## Predicting what the Y-function sees

Take a model silicon n-channel fin in its linear regime. Source and drain each carry a resistance $R_{sd}/2$. With gate voltage $V_g$ and drain voltage $V_d$ measured from the outer source terminal, and a constant threshold $V_t$, define

$$V=V_g-V_t-\tfrac12V_d>\tfrac12V_d .$$

The current $I$ lowers the internal gate voltage by $IR_{sd}/2$ and the internal drain voltage by $IR_{sd}$, so $V$ keeps its value inside the fin. The channel law is therefore

$$I=\frac{\beta V\,(V_d-IR_{sd})}{1+\theta_0V},$$

with constant gain factor $\beta$ and mobility attenuation $\theta_0$.

**Pause: solve for $I$.** Collecting the terms in $I$ gives

$$I=\frac{\beta V_dV}{1+\theta V},\qquad \theta=\theta_0+\beta R_{sd}.$$

**Pause: which power of $1+\theta V$ appears in $g_m=\partial I/\partial V_g$?** At fixed $V_d$ and constant $R_{sd}$,

$$g_m=\frac{\beta V_d}{(1+\theta V)^2},\qquad Y\equiv\frac{I}{\sqrt{g_m}}=\sqrt{\beta V_d}\,V .$$

The square root of $g_m$ carries the same factor as $I$, and the factor cancels.

### The starting point

Let $V_d=$ 20 mV and $V_g-V_t=$ 0.51 V, so $V=$ 0.50 V. Assumed parameters are $\beta=$ 400 µA/V², $\theta_0=$ 0.4 V⁻¹ and $R_{sd}=$ 2000 Ω. Then $I=$ 2.50 µA, $g_m=$ 3.12 µA/V and $Y=$ 1.41 $\sqrt{\mu\mathrm{W}}$.

### Predict first

Each change starts from this point, with $V_g$ and all other parameters held. Does $Y$ rise, fall or stay?

1. **$R_{sd}$ doubles.** $\theta$ grows, so $I$ and $g_m$ fall. $Y$ stays.
2. **$\theta_0$ doubles.** The same reasoning applies: $Y$ stays.
3. **$V_d$ doubles.** The root contributes $\sqrt2$, but $V$ drops by half the added drain voltage. $Y$ rises by less than $\sqrt2$.
4. **$\beta$ doubles.** $\theta$ also grows, so $I$ less than doubles. $Y$ still rises by $\sqrt2$.
5. **A quarter of $R_{sd}$ becomes gate-dependent.** Let this part vary as $s/V$, with $s$ chosen to keep the total resistance unchanged at the starting point. $I$ stays there. Raising the gate now also lowers the resistance, so $g_m$ rises and $Y$ falls.

### Then calculate

For change 5, call the constant part $R_c$. Since $\beta(s/V)V=\beta s$,

$$I=\frac{\beta V_dV}{1+\beta s+(\theta_0+\beta R_c)V},\qquad Y=\frac{\sqrt{\beta V_d}\,V}{\sqrt{1+\beta s}} .$$

The table gives new values divided by starting values; its last column is computed from the first two as $I/\sqrt{g_m}$.

| Change | $I$ | $g_m$ | $Y$ |
|---|---:|---:|---:|
| 1. $R_{sd}$ doubled | 0.800 | 0.640 | 1 |
| 2. $\theta_0$ doubled | 0.889 | 0.790 | 1 |
| 3. $V_d$ doubled | 1.97 | 2.03 | 1.39 |
| 4. $\beta$ doubled | 1.60 | 1.28 | 1.41 |
| 5. Part of $R_{sd}$ gate-dependent | 1 | 1.10 | 0.953 |

**Last pause: what would a straight-line fit of $Y$ against $V_g$ report in change 5?** The line still reaches zero at $V_g=V_t+V_d/2$, so the threshold is recovered. The squared slope divided by $V_d$ gives $\beta/(1+\beta s)$, which is 364 µA/V² instead of 400 µA/V². The immunity of $Y$ thus covers a constant $R_{sd}$; this gate-dependent part appears as a lower gain factor.

$R_{sd}$ is varied in the figure, with $V_d=$ 20 mV, $V=$ 0.50 V, $\beta=$ 400 µA/V² and $\theta_0=$ 0.4 V⁻¹ held fixed; each quantity is divided by its value at $R_{sd}=0$. With a constant resistance, $I$ and $g_m$ fall while $Y$ stays level. If a quarter of the total varies as $s/V$, with $s$ matched to each $R_{sd}$ at this $V$, $Y$ falls too, though less than $I$ or $g_m$ does with a constant resistance.

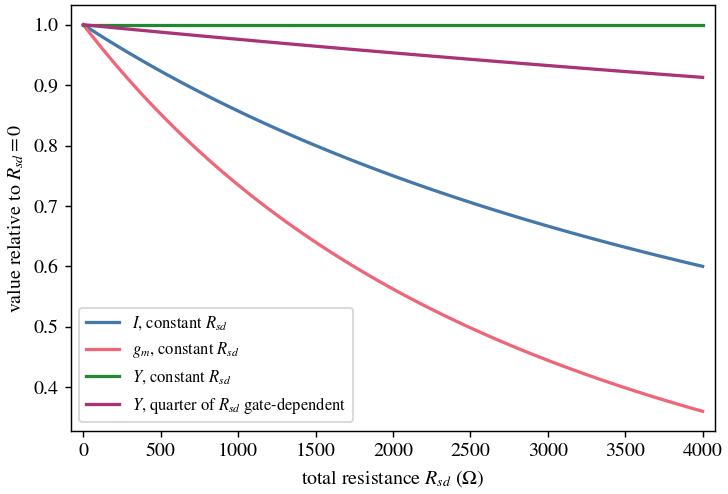

